Appendix: Heat loss to the feet of a pulsed bond ribbon

A square current pulse brings an adiabatic ribbon to its melting temperature at a value of I²t that does not contain the ribbon length. The assumption examined here is that no heat flows along the ribbon into its bonded feet. Dropping it brings the length back, through a correction that vanishes faster than any power of the thermal conductivity.

Premises and notation

The ribbon has uniform cross-section A and length L between its feet. It carries a constant current I, spread evenly over A, from t = 0. Its resistivity is ρ0[1 + b(T − T0)] with b > 0. The mass density s, specific heat capacity c, thermal conductivity κ and dimensions are constant, and the side faces are insulated. The ribbon starts at T0, and the feet stay at T0. The criterion is that the midpoint reaches the melting temperature Tm; latent heat is not included.

Define w = b(T − T0), M = 1 + b(Tm − T0), D = κ/(sc) and γ = I²ρ0b/(A²sc). With y measured along the ribbon from its midpoint, the energy balance is

∂w/∂t = D ∂²w/∂y² + γ(1 + w).

Where the assumption enters

The adiabatic limit deletes the term in D. Every section then heats alike, with w = exp(γt) − 1. Setting w = M − 1 gives γt₀ = ln M, or

I²t₀ = [A²sc/(ρ0b)] ln[1 + b(Tm − T0)].

The length is absent because the deleted term was the one that linked a section to the feet.

Restoring conduction

Let p(y,τ) obey ∂p/∂τ = D ∂²p/∂y², with p = 1 at τ = 0 and p = 0 at both feet. Write S(τ) for its midpoint value. The source γ adds a uniform rise γ dt′ during each interval dt′. After a further time τ, that rise has become exp(γτ)S(τ)γ dt′ at the midpoint, because exp(γτ)p solves the balance without the constant source. Adding all contributions gives

w(0,t) = γ ∫₀ᵗ exp(γτ) S(τ) dτ.

To find S, continue the initial value 1 beyond the feet as a square wave of alternating sign, which keeps p = 0 at the feet. Its jumps lie at distances (2n + 1)L/2 from the midpoint, so

S(τ) = 1 − 2 Σ (−1)ⁿ erfc[(2n + 1)L/(4√(Dτ))], n = 0, 1, 2, …

The terms alternate in sign and fall in magnitude. Keeping n = 0 therefore leaves an error in S no larger than 2 erfc[3L/(4√(Dτ))].

The first correction

With that term kept, the melting condition becomes

exp(γt) − 1 − 2γ ∫₀ᵗ exp(γτ) erfc[L/(4√(Dτ))] dτ = M − 1.

Put t = t₀(1 + δ) and keep first order in δ and in the integral. The exponential changes by M(ln M)δ, which must balance the integral taken at t₀. With u = τ/t₀,

δ = 2 ∫₀¹ M^(u−1) erfc(z/√u) du,

z = L/(4√(Dt₀)) = (I/A)(L/4) √[ρ0b/(κ ln M)].

The corrected result is I²t = I²t₀(1 + δ). The product sc has cancelled from z: at fixed M, ρ0b and κ, the relative correction depends on current density times length.

For large z the integral is dominated by u near 1. Substituting u = 1 − v/z² and using erfc(x) → exp(−x²)/(√π x) gives

δ → 2 exp(−z²)/(√π z³).

Since z² is proportional to 1/κ, δ falls faster than any power of κ as κ → 0. This is how the length-independent limit is recovered.

Size in an inverter surge

Consider a model metal ribbon 2 mm wide and 0.2 mm thick, carrying 500 A from a starting temperature of 300 K. The assumed material parameters are Tm = 930 K, ρ0 = 2.7 × 10⁻⁸ Ω m, b = 0.004 K⁻¹, s = 2700 kg/m³, c = 900 J/(kg K) and κ = 230 W/(m K). The results belong to this model.

The adiabatic limit is I²t₀ = 4530 A² s, reached after t₀ = 18.1 ms. The next lines compare δ with the fractional delay found by solving w(0,t) = M − 1 numerically with the complete S.

L = 6 mm: z = 1.15; δ = 5.2 %; complete solution 6.4 %.
L = 8 mm: z = 1.53; δ = 1.2 %; complete solution 1.2 %.
L = 10 mm: z = 1.91; δ = 0.21 %; complete solution 0.21 %.

For the 8 mm ribbon, the first correction raises I²t to 4580 A² s and agrees with the complete delay to within a tenth of that delay. Shortening the ribbon from 10 mm to 6 mm at the same current multiplies δ by 25, while the adiabatic value stays unchanged.

Restoring conduction to the feet brings the ribbon length back into I²t at melting, plotted here against L for the model ribbon with its cross-section, material parameters and starting temperature held fixed and a current of 500 A. The first correction falls towards the length-independent adiabatic limit as the ribbon gets longer. The complete solution lies visibly above the first correction at L = 6 mm and almost on it at 8 mm and 10 mm.

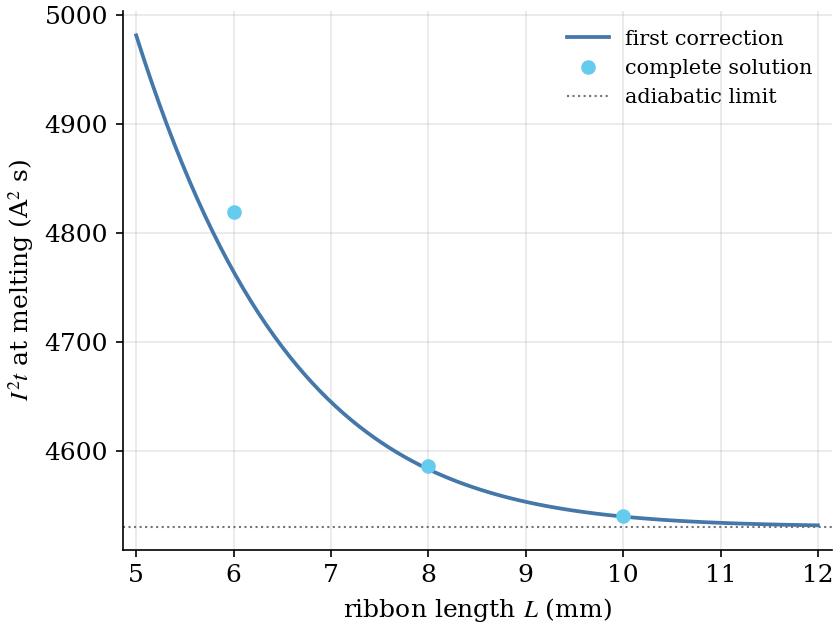

